Löwdin downfolding and the a posteriori cutoff correction

Conventions

Formulas are in Hartree atomic units (ħ = mₑ = 1), and numerical energies are in eV. One electron moves under H = −∇²/2 + V(x). The potential V is fixed, real, local and lattice-periodic. Its cell average is zero, and |V(x)| ≤ v everywhere. The scalar product is the cell average, so the plane waves exp(iK·x) with K = k + G are orthonormal. Here k is the Bloch vector and G runs over the reciprocal lattice.

A cutoff Ec = Kc²/2 splits the basis. The space P holds the waves with |K| ≤ Kc. The space Q holds either all remaining waves or those up to a second, larger cutoff. We write ε for an eigenvalue of H in P + Q, and ε_P for the eigenvalue in P alone that has the same number counted from the bottom.

A dagger is the adjoint and ‖ ‖ is the operator norm. An inequality between Hermitian operators means that the larger minus the smaller is positive semidefinite.

Problem 1. The blocks of the secular equation

Write H in the plane-wave basis and bound the blocks that involve Q.

Solution. Let V(G) be the cell average of V(x) exp(−iG·x). The kinetic energy is diagonal, so

  H(K, K′) = (K²/2) δ(K, K′) + V(K − K′).   (1)

The kinetic energy does not connect P with Q. Therefore H_QP = V_QP, and H_PQ is its adjoint. The high block is H_QQ = T_Q + V_QQ, where T_Q is diagonal with entries K²/2 > Ec.

Multiplication by V(x) has norm at most v, and projecting an operator cannot raise its norm. Hence

  ‖H_QP‖ ≤ v,   ‖V_QQ‖ ≤ v,   H_QQ ≥ Ec − v.   (2)

Raising the cutoff pushes the high block upward while the bound on the coupling stays fixed.

Problem 2. Folding out Q

Eliminate the high waves from Hψ = εψ. Then bracket ε, assuming that Δ = Ec − ε_P exceeds v.

Solution. Let p and q be the parts of ψ in P and Q. The eigenvalue equation reads

  H_PP p + H_PQ q = εp,
  H_QP p + H_QQ q = εq.

If ε is not an eigenvalue of H_QQ, the second line gives q = (ε − H_QQ)⁻¹ H_QP p. Inserting this in the first line gives Löwdin's equation,

  H_eff(ε) p = εp,   H_eff(ε) = H_PP + H_PQ (ε − H_QQ)⁻¹ H_QP.   (3)

Conversely, each solution p of (3), completed by this q, is an eigenvector of H. Nothing has been dropped: the matrix has the size of P, but it depends on the energy sought.

Take a trial energy E ≤ ε_P. By (2), H_QQ − E ≥ Δ − v > 0. The second term of H_eff(E) is then negative semidefinite, with norm at most

  d = v²/(Δ − v).

So H_PP − d ≤ H_eff(E) ≤ H_PP. The derivative of H_eff(E) is −H_PQ (E − H_QQ)⁻² H_QP, which is also negative semidefinite.

Let ε_P be level number m. By the min–max theorem, eigenvalue number m of H_eff(E) lies between ε_P − d and ε_P, and it is a continuous, non-increasing function of E. It therefore equals E at one point of that interval. The branches are ordered, so their crossing points are ordered too, and this crossing is level number m of H. Thus

  0 ≤ ε_P − ε ≤ d.   (4)

Truncation cannot lower a level, and the upper bound d falls as 1/Kc².

Problem 3. The error in terms of the residual

Let ψ_P be a normalised eigenvector of H_PP with a simple eigenvalue ε_P. Let g be the distance from ε_P to the nearest other eigenvalue of H_PP, and assume g > d. Express ε − ε_P through the residual r = (H − ε_P) ψ_P.

Solution. The part of r in P is (H_PP − ε_P) ψ_P = 0. So r lies in Q, where it equals H_QP ψ_P:

  r(K) = Σ over K′ in P of V(K − K′) ψ_P(K′),   K in Q.   (5)

Let P′ be the orthogonal complement of ψ_P within P. H has no matrix elements between ψ_P and P′, because ψ_P is an eigenvector of H_PP. Write the full eigenvector as αψ_P + p′ + q, with p′ in P′. The three parts of the eigenvalue equation are

  (ε_P − ε) α + r†q = 0,
  (H_P′P′ − ε) p′ + H_P′Q q = 0,
  αr + H_QP′ p′ + (H_QQ − ε) q = 0.

By (4), every eigenvalue of H_P′P′ is at least g − d away from ε, so the second line can be solved for p′. The third line then becomes (M + W) q = −αr, with

  M = T_Q − ε_P,
  W = V_QQ + (ε_P − ε) − H_QP′ (H_P′P′ − ε)⁻¹ H_P′Q.

Suppose that M + W is invertible; Problem 4 gives a sufficient condition. Then α cannot vanish, since q and p′ would vanish with it. Substituting q in the first line and dividing by α gives

  ε − ε_P = −r† (M + W)⁻¹ r.   (6)

M is diagonal and known. W collects the potential within Q, the shift of the energy, and the response of the other states of P.

Problem 4. The correction and its remainder

Drop W from (6), bound what is lost, and find how the loss scales with Kc.

Solution. Without W, equation (6) gives ε ≈ ε_P − η, where

  η = Σ over K in Q of |r(K)|²/(K²/2 − ε_P).   (7)

This is the a posteriori correction. It takes the solution in P, the residual (5) and one division per high wave. No matrix is diagonalised or inverted in Q.

By (2) and (4), the three terms of W have norms at most v, d and v²/(g − d). Define

  w = [v + d + v²/(g − d)]/Δ.

Since M ≥ Δ, we have −wM ≤ W ≤ wM, and so

  (1 − w) M ≤ M + W ≤ (1 + w) M.

Assume w < 1. Then M + W is positive definite and hence invertible. Inversion reverses inequalities between positive definite operators, so (6) gives

  η/(1 + w) ≤ ε_P − ε ≤ η/(1 − w).   (8)

Thus η estimates the cutoff error with guaranteed bounds on both sides. Rearranged, (8) says that η lies between (1 − w)(ε_P − ε) and (1 + w)(ε_P − ε), that is,

  |(ε_P − η) − ε| ≤ w (ε_P − ε).   (9)

Now let Kc grow with v fixed, for a level whose distance g tends to a positive limit. Then d tends to zero, 2Δ/Kc² tends to 1, and wKc² tends to 2(v + v²/g). The condition w < 1 is therefore met at large enough Kc. If the uncorrected error is O(Kc^(−ν)) for some exponent ν, the corrected error is O(Kc^(−ν−2)). Subtracting η gains two powers of 1/Kc.

The premises were a bounded potential, Δ > v, a simple level with g > d, and w < 1. Suppose a symmetry splits both P and Q into sectors that H does not connect. The argument then holds in each sector separately, with g measured within the sector. This covers a degenerate level that is simple within its sector.

Problem 5. Is the gain of two powers sharp?

Let P hold one state of energy zero. Let Q hold one state of kinetic energy T = K²/2 and potential energy u > 0, coupled to the first by a real element b. Compare ε with ε_P − η for large T, with u fixed and b bounded.

Solution. The secular equation is ε(ε − T − u) = b². Its lower root is

  ε = (T + u)/2 − √[(T + u)²/4 + b²] = −b²/T + b²u/T² + O(b²/T³).

Here ε_P = 0 and r = b, so η = b²/T is the first term of the expansion. The remainder divided by the uncorrected error is u/T = 2u/K² to leading order. With K at the cutoff, this shows that the gain in (9) cannot in general exceed two powers.

The kinetic energy T is varied in the figure at fixed u and b = u, with all energies in units of u and both axes logarithmic. As T grows, the uncorrected error approaches η = b²/T, while the magnitude of the remainder approaches b²u/T². The slopes tend to −1 and −2, and since T = K²/2, their difference is the gain of two powers of 1/K.

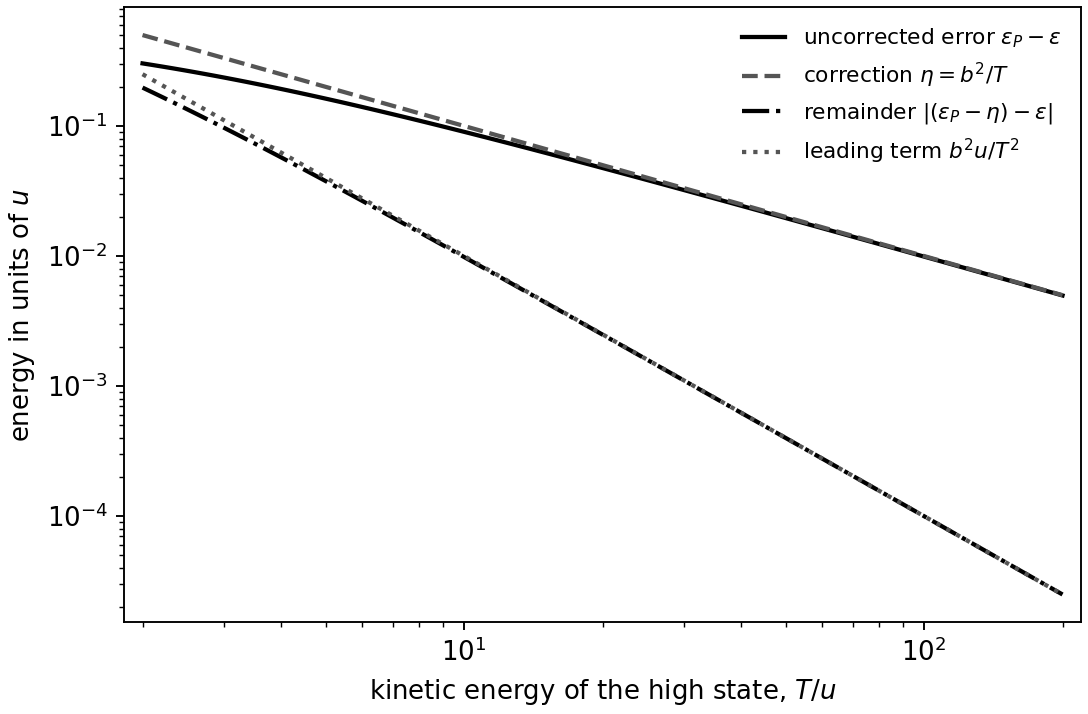

For large T the corrected value −b²/T lies below ε. Unlike ε_P, the corrected energy is therefore not a variational upper bound.

Problem 6. An empirical pseudopotential model of silicon at Γ

Take a face-centred cubic lattice of cube edge a, with identical atoms at the origin and at (a/4)(1, 1, 1). Its reciprocal vectors are G = (2π/a)(h₁, h₂, h₃), with the three integers all even or all odd. Label each shell by n = h₁² + h₂² + h₃², and set

  V(G) = Vₙ [1 + exp(−iπ(h₁ + h₂ + h₃)/2)]/2.

The assumed parameters are a = 5.4 Å, V₃ = −2.8 eV, V₈ = 0.6 eV and V₁₁ = 1.1 eV. All other form factors Vₙ are zero. Every number that follows belongs to this model. List the lowest shells at Γ (k = 0) and put V and (7) in real form.

Solution. A wave in shell n has kinetic energy nE₀, where E₀ = (2π/a)²/2 = 5.158 eV. Counting signs and permutations gives:

  n | type | waves | space
  0 | (0,0,0) | 1 | P
  3 | (1,1,1) | 8 | P
  4 | (2,0,0) | 6 | P
  8 | (2,2,0) | 12 | Q
  11 | (3,1,1) | 24 | Q
  12 | (2,2,2) | 8 | Q

A cutoff with 4E₀ ≤ Ec < 8E₀ puts 15 waves in P. We take the next 44 waves as Q, which makes 59 in all.

Use the scaled coordinates (X, Y, Z) = 2πx/a. Let cₘ and sₘ stand for the cosine and sine of m times a coordinate, with three factors written in the order X, Y, Z. For example, c₂c₀s₂ means cos 2X sin 2Z. Summing V(G) exp(iG·x) over the three shells gives

  V = 4V₃ (c₁c₁c₁ + s₁s₁s₁)
    + 4V₈ (c₂c₂c₀ + c₂c₀c₂ + c₀c₂c₂)
    + 4V₁₁ (c₃c₁c₁ + c₁c₃c₁ + c₁c₁c₃ − s₃s₁s₁ − s₁s₃s₁ − s₁s₁s₃).   (10)

Different triple products are orthogonal. The mean square of one product is 1/2, 1/4 or 1/8 when one, two or three of its indices are nonzero.

Each product combines waves of a single shell, and the denominator in (7) is constant on a shell. If Rₙ is the mean square of the part of r in shell n, then

  η = R₈/(8E₀ − ε_P) + R₁₁/(11E₀ − ε_P) + R₁₂/(12E₀ − ε_P).   (11)

Problem 7. Two triplets by hand

The potential (10) is unchanged when any two coordinates are reversed. Take the sector that is even under reversal of X and Y together and odd under the other two reversals. Find ε_P and η for its two lowest levels.

Solution. Within P this sector is spanned by three orthonormal functions:

  f₀ = 2(s₁s₁c₁ − c₁c₁s₁),   f₁ = 2(s₁s₁c₁ + c₁c₁s₁),   f₂ = √2 c₀c₀s₂.

Cyclic permutation of X, Y, Z also leaves V unchanged. It maps this sector onto two others with the same spectrum, so each level found here is a triplet.

Multiply f₀ by (10) and apply the product formulas for sines and cosines. The result is Vf₀ = −V₈f₀ + r, where r has no part in P. Thus f₀ is an eigenvector of H_PP, with

  ε_P = 3E₀ − V₈ = 14.874 eV.

The parts of r and their mean squares are:

  n | part of r | Rₙ
  8 | −2V₃ (c₂c₀s₂ + c₀c₂s₂) | 2V₃²
  11 | −4V₈ (s₁s₁c₃ + c₁c₁s₃) | 4V₈²
  12 | 2(V₃ − V₁₁) s₂s₂c₂ | (V₃ − V₁₁)²/2
  16 | −2V₁₁ c₀c₀s₄ | 2V₁₁²
  19 | 2V₈ (s₃s₃c₁ + s₃s₁c₃ + s₁s₃c₃ − c₃c₃s₁ − c₃c₁s₃ − c₁c₃s₃) | 3V₈²
  20 | 2V₁₁ (s₄s₂c₀ + s₂s₄c₀) | 2V₁₁²
  24 | −2V₁₁ (c₄c₂s₂ + c₂c₄s₂ + c₂c₂s₄) | 3V₁₁²/2

The first three rows lie in Q. In (11) they contribute 0.594, 0.034 and 0.162 eV, so η = 0.790 eV.

The last four rows lie outside the 59 waves. If Q held all remaining waves, they would add 0.093 eV to (7). With our choice of Q, η therefore estimates the distance to the 59-wave level, and not to the level in a complete basis.

For f₁ and f₂ we need four orthonormal functions of Q:

  χ₁ = 2 s₂s₂c₀   (n = 8),
  χ₂ = 2(s₁s₁c₃ − c₁c₁s₃)   (n = 11),
  χ₃ = √2 (s₃s₁c₁ + s₁s₃c₁ − c₃c₁s₁ − c₁c₃s₁)   (n = 11),
  χ₄ = 2√2 c₂c₂s₂   (n = 12).

The same multiplication, projected on the 59 waves, gives

  Vf₁ = −V₈f₁ + √2 (V₃ − V₁₁) f₂ + (V₃ − 2V₁₁) χ₁ − 2V₈χ₂ + (V₃ + V₁₁) χ₄/√2,
  Vf₂ = √2 (V₃ − V₁₁) f₁ − √2 V₃χ₂ − 2V₁₁χ₃ + 2V₈χ₄.

In the pair f₁, f₂ the matrix H_PP has diagonal elements 3E₀ − V₈ and 4E₀, and off-diagonal element √2 (V₃ − V₁₁). Its lower eigenvalue is

  ε_P = (7E₀ − V₈)/2 − √[(E₀ + V₈)²/4 + 2(V₃ − V₁₁)²] = 11.532 eV.

The eigenvector is ψ_P = f₁ cos θ + f₂ sin θ, with

  tan θ = (ε_P − 3E₀ + V₈)/[√2 (V₃ − V₁₁)] = 0.606.

Collecting the coefficients of the χ functions in Vψ_P gives

  R₈ = (V₃ − 2V₁₁)² cos²θ,
  R₁₁ = (2V₈ cos θ + √2 V₃ sin θ)² + 4V₁₁² sin²θ,
  R₁₂ = [(V₃ + V₁₁) cos θ/√2 + 2V₈ sin θ]².

The three terms of (11) are 0.615, 0.052 and 0.003 eV, so η = 0.670 eV.

Problem 8. Fifteen waves plus 44 against 59

Correct the lowest eight levels of the model and compare them with the eigenvalues of the 59 × 59 matrix. Assume eight electrons per cell, so that four bands are filled, and do the same for the gap at Γ.

Solution. First check whether (9) gives a guarantee. At the bond centre, X = Y = Z = π/4, equation (10) gives |V| = 17.3 eV, and v is at least this large. Even with Ec raised to 8E₀, the ratio (v + d)/Δ then exceeds 1 for both triplets. The condition w < 1 is not met for them, so we measure the remainder by direct diagonalisation.

Diagonalise the 15 × 15 block of (1), form the residuals (5), and sum (11). Levels 2–4 and 5–7 are the triplets of Problem 7. The last column comes from the 59 × 59 matrix, and all entries are in eV.

  levels | ε_P | η | ε_P − η | ε
  1 | -1.657 | 0.399 | -2.056 | -2.074
  2–4 | 11.532 | 0.670 | 10.862 | 10.812
  5–7 | 14.874 | 0.790 | 14.084 | 14.134
  8 | 15.091 | 0.085 | 15.006 | 15.007

The errors before and after the correction, again in eV, are:

  levels | ε_P − ε | (ε_P − η) − ε
  1 | 0.4170 | 0.0179
  2–4 | 0.7196 | 0.0493
  5–7 | 0.7407 | -0.0495
  8 | 0.0843 | -0.0009

Every uncorrected error is positive, as the min–max theorem requires. For each of these levels the correction reduces the magnitude of the error by more than a factor of ten. The remainders take both signs: the corrected levels 5–7 fall below their 59-wave value, as the corrected level did in Problem 5.

The gap at Γ is level 5 minus level 4. It is 3.343 eV with 15 waves, 3.223 eV after the correction, and 3.321 eV with 59 waves. The uncorrected errors of the two triplets have the same sign and nearly cancel in the difference, leaving 0.021 eV. Their remainders have opposite signs and add in magnitude, leaving -0.099 eV.

In this model the 44 perturbative waves thus give the cutoff error of each of the lowest eight levels, relative to 59 waves, to within a tenth of its size. The corrected gap is nevertheless further from the 59-wave gap than the uncorrected one, so an improvement of each level does not imply an improvement of their difference.